Carbon fraction of a Si–C film grown from trisilane and methylsilane

Student: I want the carbon fraction y of a film grown from trisilane, Si₃H₈, and methylsilane, CH₃SiH₃. Methylsilane is the carbon source, so y should be the methylsilane flux divided by the other flux.

Lecturer: Let us fix the meaning of y first. The film contains N_Si silicon atoms and N_C carbon atoms, and

y = N_C / (N_Si + N_C).

This is the atomic fraction in Si₁₋ᵧCᵧ. Hydrogen and dopants are not counted, and carbon counts whatever site it occupies. Your quotient has neither this numerator nor this denominator until we say what each molecule leaves behind.

Student: Then say it.

Lecturer: I will begin with plain silane, SiH₄, and bring in trisilane afterwards. These are the premises.

(1) Silicon and carbon enter the film through two parallel surface reactions, one consuming silane and one consuming methylsilane. There is no other source of either element.
(2) Each silane molecule that reacts leaves one Si atom. Each methylsilane molecule that reacts leaves one Si atom and one C atom. The hydrogen leaves.
(3) Atoms left by a reaction stay in the film. None is etched away, desorbs later or collects in a separate surface layer.

Call R₁ the number of silane molecules that react per unit area and time, and Rₘ the same for methylsilane. These are the reactive molecular fluxes. Their ratio is ρ = Rₘ/R₁, with R₁ > 0.

Student: So molecules that hit the surface and bounce off are not in R₁ or Rₘ?

Lecturer: They are not. They leave no atoms, so they have no place in an atom count.

Take an area A and a time t, with constant fluxes. The number of silane molecules consumed is R₁At, and the number of methylsilane molecules is RₘAt. By premises (1) to (3),

N_Si = R₁At + RₘAt,
N_C = RₘAt.

Add the two:

N_Si + N_C = R₁At + 2RₘAt.

Divide N_C by this sum. The factor At cancels:

y = Rₘ / (R₁ + 2Rₘ).

Now divide numerator and denominator by R₁:

y = ρ / (1 + 2ρ).

Student: I object to the 2. There are two kinds of molecule, and the methylsilane share of them is Rₘ/(R₁ + Rₘ) = ρ/(1 + ρ).

Lecturer: That is the share of molecules, and y is a share of atoms. A methylsilane molecule puts two counted atoms into the film, and a silane molecule puts in one. Your expression does have a meaning for the film, though. Divide N_C by N_Si instead of by the sum:

N_C / N_Si = Rₘ / (R₁ + Rₘ) = ρ / (1 + ρ).

So you have found the carbon-to-silicon ratio. It equals y/(1 − y), as you can check from 1 − y = (1 + ρ)/(1 + 2ρ).

Student: And my first guess, y = ρ?

Lecturer: Divide it by the result: ρ/y = 1 + 2ρ. Your guess is too large by the relative amount 2ρ. It becomes correct in the limit ρ → 0.

THE TRISILANE COUNT

Student: Now replace silane by trisilane. I would multiply ρ by three, because there are three silicon atoms.

Lecturer: Let the atoms decide. Premise (2) changes in one place: each trisilane molecule that reacts leaves three Si atoms. Let R₃ > 0 be the reactive flux of trisilane molecules, and let r = Rₘ/R₃ be the new molecular ratio. Then

N_Si = (3R₃ + Rₘ)At,
N_C = RₘAt,
N_Si + N_C = (3R₃ + 2Rₘ)At.

Therefore

y = Rₘ / (3R₃ + 2Rₘ) = r / (3 + 2r).

Compare this with the silane formula. The trisilane flux R₃ delivers as much silicon as a silane flux R₁ = 3R₃. The silane-equivalent ratio is then

ρ = Rₘ/(3R₃) = r/3.

Insert it: (r/3)/(1 + 2r/3) = r/(3 + 2r), after multiplying top and bottom by 3. The two routes agree.

Student: So I divide by three. The extra silicon dilutes the carbon.

Lecturer: Yes. And if you forget the three, you write r/(1 + 2r). The ratio of this wrong value to the right one is

(3 + 2r) / (1 + 2r).

For r > 0 it is larger than 1, because 3 + 2r > 1 + 2r. It is smaller than 3, because 3(1 + 2r) = 3 + 6r > 3 + 2r. The mistake therefore overstates carbon by a factor between 1 and 3, and the factor tends to 3 as r → 0.

THE UPPER BOUND

Student: Suppose I turn the methylsilane up without limit. Why should y not approach 1?

Lecturer: Subtract y from one half:

1/2 − y = (3 + 2r − 2r) / [2(3 + 2r)] = 3 / [2(3 + 2r)].

The right side is positive for every finite r, so y < 1/2. It tends to zero as r → ∞, so y approaches 1/2. If the trisilane is shut off, R₃ = 0 and r is undefined, but the form with fluxes still works: y = Rₘ/(2Rₘ) = 1/2. Altogether y ≤ 1/2.

The reason is visible in the count. Every carbon atom arrives with a silicon atom, so N_C ≤ N_Si.

The correct count, y = r/(3 + 2r), is compared here with the count that forgets the three, r/(1 + 2r), as the molecular ratio r varies; in both, each reacting methylsilane molecule leaves one Si and one C atom. On the logarithmic axes the curves run almost a factor of 3 apart at small r. They close up at large r, where both approach the bound y = 1/2 from below.

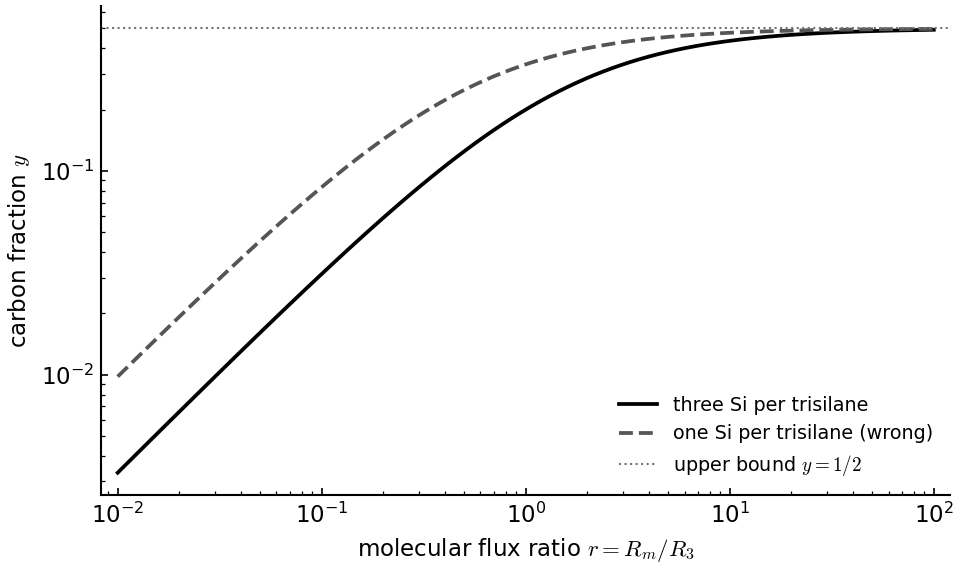

Student: That bound leans on premise (2). What if methylsilane leaves its carbon and loses its silicon?

Lecturer: Then we must redo the count. Let a reacting trisilane molecule leave ν silicon atoms on average. Let a reacting methylsilane molecule leave σ silicon atoms and κ carbon atoms on average. The same addition gives

y = κr / [ν + (σ + κ)r].

With ν = 3 and σ = κ = 1 we recover our result. The distance from one half is now

1/2 − y = [ν − (κ − σ)r] / {2[ν + (σ + κ)r]}.

If κ ≤ σ, the numerator cannot be negative, and y ≤ 1/2 survives. If κ > σ, the numerator turns negative for r > ν/(κ − σ), and y exceeds 1/2. The bound is thus a consequence of silicon arriving at least as often as carbon from each methylsilane reaction. From here on I return to ν = 3 and σ = κ = 1.

DRIFTING FLUXES

Student: You assumed constant fluxes. My gas lines drift. Do I average r over time?

Lecturer: Count molecules over the whole run. Per unit area, let Q₃ = ∫R₃ dt be the trisilane consumed and Qₘ = ∫Rₘ dt the methylsilane consumed. The film as a whole has

y_mean = Qₘ / (3Q₃ + 2Qₘ).

This is our formula with r replaced by Qₘ/Q₃. Since Rₘ = rR₃ at each moment,

Qₘ/Q₃ = ∫rR₃ dt / ∫R₃ dt.

The right average of r is weighted by the trisilane flux. It equals the plain time average when R₃ is constant. For the illustration I will keep both fluxes constant.

FROM PRESSURES TO REACTIVE FLUXES

Student: I cannot set reactive fluxes on a panel. I know partial pressures. Is r the pressure ratio?

Lecturer: Not in general. We need two more premises.

(4) Just above the surface each precursor is an ideal gas with a Maxwell velocity distribution, and both have the same temperature T. Their partial pressures there are p₃ and pₘ.
(5) A molecule that strikes the surface reacts with probability s₃ for trisilane and sₘ for methylsilane.

Let v be the velocity component towards the surface. For molecular mass m its distribution is

f(v) = √(b/π) exp(−bv²), with b = m/(2k_BT).

Molecules with v > 0 hit the surface. With number density n = p/(k_BT), the number of impacts per area and time is

J = n ∫₀^∞ v f(v) dv.

The integral of v exp(−bv²) from 0 to ∞ is 1/(2b). Hence

J = n √(b/π) / (2b) = n / [2√(πb)] = n √[k_BT/(2πm)].

Insert n = p/(k_BT):

J = p / √(2πmk_BT).

The reactive flux is this impact rate times the reaction probability:

R₃ = s₃p₃ / √(2πm₃k_BT),
Rₘ = sₘpₘ / √(2πmₘk_BT).

In the quotient the common factor √(2πk_BT) cancels:

r = (sₘ/s₃)(pₘ/p₃)√(m₃/mₘ).

Student: So the pressure ratio has two corrections, one for reactivity and one for mass. Why does the heavier molecule come out behind?

Lecturer: At equal pressure and temperature the number densities are equal. The mean speed towards the surface varies as 1/√m, so the heavier trisilane hits less often. That raises r.

Student: Here is my main objection. You call the reactions parallel, but both need free surface sites. Hydrogen from one precursor blocks the other. They are not independent.

Lecturer: Parallel means that each reaction adds its own atoms to the film. The count never required independent rates. It required the values of R₃ and Rₘ that hold during growth.

Blocking enters through the probabilities. As a model, let θ be the fraction of free sites, and write s₃ = a₃θᵏ and sₘ = aₘθˡ, where a₃ and aₘ do not depend on θ. Then

sₘ/s₃ = (aₘ/a₃)θˡ⁻ᵏ.

If both reactions need the same number of sites, l = k and θ drops out of r. The growth slows, and the composition stays. If l ≠ k, a change in θ changes r and therefore y. In both cases y = r/(3 + 2r) holds with the r of that moment.

INVERSION AND SENSITIVITY

Student: Can I run it backwards, from a wanted y to the flux ratio?

Lecturer: Multiply out the result:

y(3 + 2r) = r,
3y = r(1 − 2y),
r = 3y / (1 − 2y), for 0 ≤ y < 1/2.

The denominator goes to zero as y → 1/2, which is the bound again: the required ratio grows without limit.

Student: My reaction probabilities are uncertain. How badly does that hurt y?

Lecturer: Differentiate with the quotient rule:

dy/dr = [(3 + 2r) − 2r] / (3 + 2r)² = 3 / (3 + 2r)².

It is positive, so more methylsilane per trisilane means more carbon. For relative changes multiply by r/y = 3 + 2r:

(r/y)(dy/dr) = 3 / (3 + 2r) = 1 − 2y.

The last equality follows from 1 − 2y = (3 + 2r − 2r)/(3 + 2r). A small relative error in r passes into y multiplied by 1 − 2y. For r > 0 this factor is below 1, so the relative error shrinks.

NUMERICAL ILLUSTRATION

Student: Put numbers in, with trisilane.

Lecturer: Take a model growth run with gas at 823 K just above the surface. The partial pressures there are p₃ = 0.02 Pa for trisilane and pₘ = 0.002 Pa for methylsilane. For the reaction probabilities I use assumed values, s₃ = 0.02 and sₘ = 0.01. The composition we obtain belongs to this model.

The atomic masses are 28.085 amu for Si, 12.011 amu for C and 1.008 amu for H. They give

m₃ = 3m_Si + 8m_H = 92.319 amu,
mₘ = m_Si + m_C + 6m_H = 46.144 amu.

The impact rates follow from J = p/√(2πmk_BT):

J₃ = 1.91 × 10¹⁶ cm⁻² s⁻¹,
Jₘ = 2.70 × 10¹⁵ cm⁻² s⁻¹.

Multiply by the reaction probabilities:

R₃ = 3.82 × 10¹⁴ cm⁻² s⁻¹,
Rₘ = 2.70 × 10¹³ cm⁻² s⁻¹.

The molecular ratio is r = Rₘ/R₃ = 0.0707. After counting three Si per trisilane, the silane-equivalent ratio is ρ = r/3 = 0.0236.

Student: Then y = ρ/(1 + 2ρ).

Lecturer: Which gives y = 2.25 percent carbon.

Student: Let me check it by counting atoms. I take 1 cm² and 60 s.

Lecturer: Trisilane brings 3R₃At = 6.88 × 10¹⁶ silicon atoms. Methylsilane brings RₘAt = 1.62 × 10¹⁵ silicon atoms and the same number of carbon atoms. The total is 7.21 × 10¹⁶ atoms, and the carbon share is 2.25 percent.

Student: And had I treated trisilane as a one-silicon molecule?

Lecturer: You would have found 6.20 percent, too large by the factor (3 + 2r)/(1 + 2r) = 2.75. As for your uncertain probabilities, the factor 1 − 2y is 0.955 here. An error of 1 percent in sₘ/s₃ therefore shifts y by about 0.95 percent of its value, and the model film contains 2.25 percent carbon.